Shear stress in the AuSn bond under a GaN-on-SiC amplifier die

PROBLEM

A GaN-on-SiC amplifier die is joined to a CuMo flange by a continuous layer of AuSn solder. After bonding, the assembly cools uniformly to 300 K. Find the shear stress that the difference in thermal contraction produces in the solder, and the axial stress that it produces in the die.

The calculation uses a model assembly. One homogeneous layer represents the GaN and SiC together. The elastic moduli, expansion coefficients and stress-free temperature below are assumed model parameters, so the results belong to the model.

Dimensions (given)
• Die length 2L, with L = 1 mm
• Die thickness t₁ = 100 µm
• Flange thickness t₂ = 1 mm
• Solder thickness h = 25 µm

Model parameters (assumed)
• Die: Young's modulus E₁ = 400 GPa, expansion coefficient α₁ = 4 ppm/K
• Flange: Young's modulus E₂ = 250 GPa, expansion coefficient α₂ = 7 ppm/K
• Solder: shear modulus G = 20 GPa
• Stress-free temperature T₀ = 550 K

Premises
• The assembly is a strip in uniaxial stress along x. Forces are counted per unit width.
• Die and flange are held flat by a frictionless constraint that transmits no axial force. Their axial displacements u₁ and u₂ are uniform through their thicknesses.
• The solder carries shear only, uniform through its thickness.
• All three layers are linear elastic, with constant coefficients between T₀ and the final temperature.
• The die ends are free. Any flange beyond them is free of axial force.

Questions
(a) Derive the shear stress τ(x) and the axial force N₁(x) in the die.
(b) Find the decay length 1/b and the shear stress at the die end.
(c) Find the axial stress at the centre of the die and of the flange below it.
(d) How far from the die end has the shear stress fallen to half its end value?
(e) Which solder thickness reduces the end stress to 100 MPa, with everything else unchanged?

SOLUTION

(a) Derivation

Put x = 0 at the die centre, so the ends lie at x = ±L. Count tension as positive. Count τ as positive when the die is displaced towards +x relative to the flange:

τ = G(u₁ − u₂)/h

The solder then pulls the die towards −x and the flange towards +x. The force balance on a slice of each gives

dN₁/dx = τ and dN₂/dx = −τ

The sum N₁ + N₂ is therefore constant. It vanishes at the free ends, so N₂ = −N₁ everywhere under the die.

With ΔT = T − T₀, where T is the final temperature, the total strains are

du₁/dx = N₁/(E₁t₁) + α₁ΔT
du₂/dx = N₂/(E₂t₂) + α₂ΔT

Define the mismatch strain Δε = (α₁ − α₂)ΔT and the combined compliance K = 1/(E₁t₁) + 1/(E₂t₂). Differentiating τ once gives

dτ/dx = (G/h)(K N₁ + Δε)

Differentiating again and using dN₁/dx = τ gives

d²τ/dx² = b²τ, with b² = GK/h

By symmetry the centre has no relative displacement, so τ(0) = 0 and τ = A sinh(bx). At x = L the force N₁ is zero, so dτ/dx = GΔε/h there. This fixes A b cosh(bL) = GΔε/h, and hence

τ(x) = G Δε sinh(bx) / [h b cosh(bL)]

Putting dτ/dx back into the first-derivative equation gives the die force:

N₁(x) = −(Δε/K)[1 − cosh(bx)/cosh(bL)]

(b) Decay length and end stress

The temperature change is ΔT = −250 K. Both α₁ − α₂ and ΔT are negative, so the mismatch strain is positive:

Δε = (−3 ppm/K)(−250 K) = 7.50 × 10⁻⁴

The stiffnesses per unit width are

E₁t₁ = 4.00 × 10⁷ N/m
E₂t₂ = 2.50 × 10⁸ N/m

so K = 2.90 × 10⁻⁸ m/N. Then

b² = (G/h)K = (8.00 × 10¹⁴ Pa/m)(2.90 × 10⁻⁸ m/N) = 2.32 × 10⁷ m⁻²

The decay length is 1/b = 208 µm, and bL = 4.82.

The magnitude of sinh(bx) grows with distance from the centre, so the largest shear stress lies at the die ends:

τ(L) = GΔε tanh(bL)/(hb) = 125 MPa

At x = −L the stress has the same magnitude and the opposite sign. The positive sign at x = L means that the flange has contracted more than the die and pulls the die end inwards.

(c) Axial stress at the centre

At x = 0 the die force per unit width is

N₁(0) = −(Δε/K)[1 − 1/cosh(bL)] = −2.54 × 10⁴ N/m

Dividing by each thickness gives

Die: σ₁(0) = N₁(0)/t₁ = −254 MPa
Flange: σ₂(0) = −N₁(0)/t₂ = 25.4 MPa

The die is in compression and the flange below it is in tension.

Stress is plotted against position x along the die, as the shear stress τ in the solder and the axial stress σ₁ = N₁/t₁ in the die, for a solder thickness of 25 µm and cooling from 550 K to 300 K. The shear stress is concentrated near the two ends, where the axial stress falls to zero. The compression is greatest at the centre, where the shear stress vanishes.

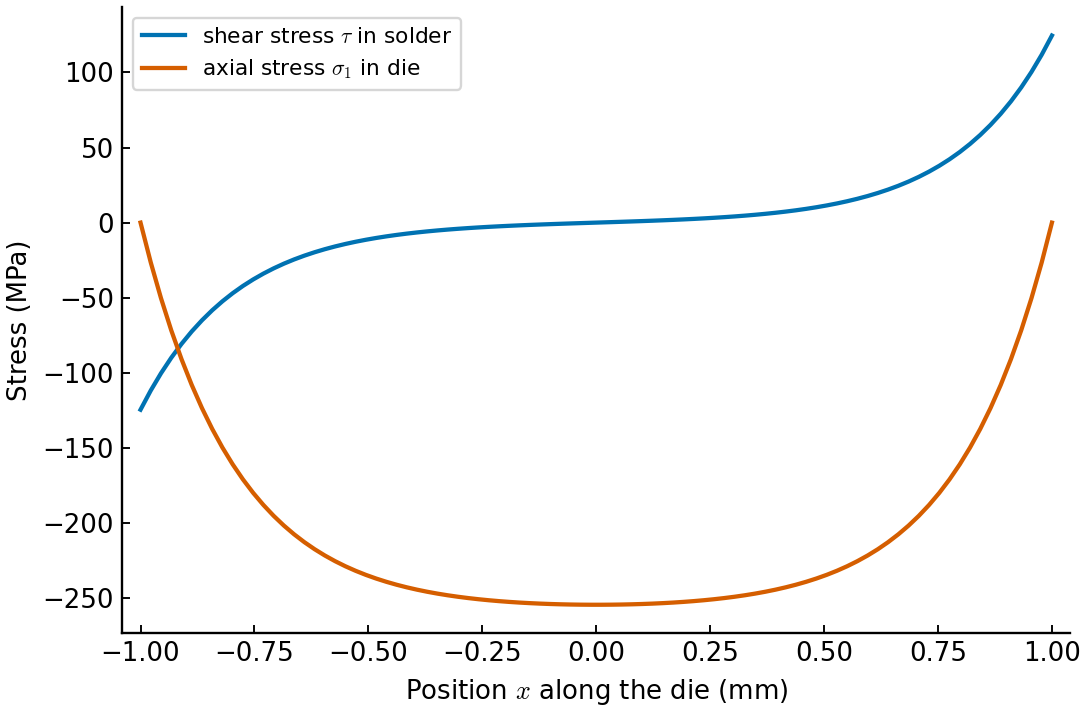

(d) Width of the end zone

The half-value position x½ satisfies sinh(bx½) = sinh(bL)/2. Its distance from the end is

L − x½ = L − (1/b) arsinh[sinh(bL)/2] = 144 µm

(e) Solder thickness for a chosen end stress

Changing h also changes b. From b² = GK/h it follows that G/(hb) = b/K, so the end stress can be written

τ(L) = (Δε/K) b tanh(bL)

Let z = bL and let τ* = 100 MPa be the chosen end stress. The condition becomes

z tanh z = τ*KL/Δε = 3.87

For z > 0 both factors on the left are positive and increasing. Their product rises from zero without bound, so there is one positive root: z = 3.870. The required thickness is

h = GKL²/z² = 38.7 µm

This is thicker than the original 25 µm bond.

CHECKS

Force: integrating dN₁/dx = τ from the centre to the free end gives ∫₀ᴸ τ dx = −N₁(0). Numerical integration of the shear stress gives 2.54 × 10⁴ N/m, which balances the compressive force in part (c).

Displacement: without solder, the die end and the flange point below it would separate by ΔεL = 0.750 µm. With solder, their relative displacement is hτ(L)/G = 0.156 µm. The bond reduces the free mismatch, as its restoring shear requires.

Short-die limit: as bL → 0, tanh(bL)/(bL) → 1 and the end stress approaches GΔεL/h. This is the solder modulus times the shear strain ΔεL/h that the unrestrained mismatch would impose.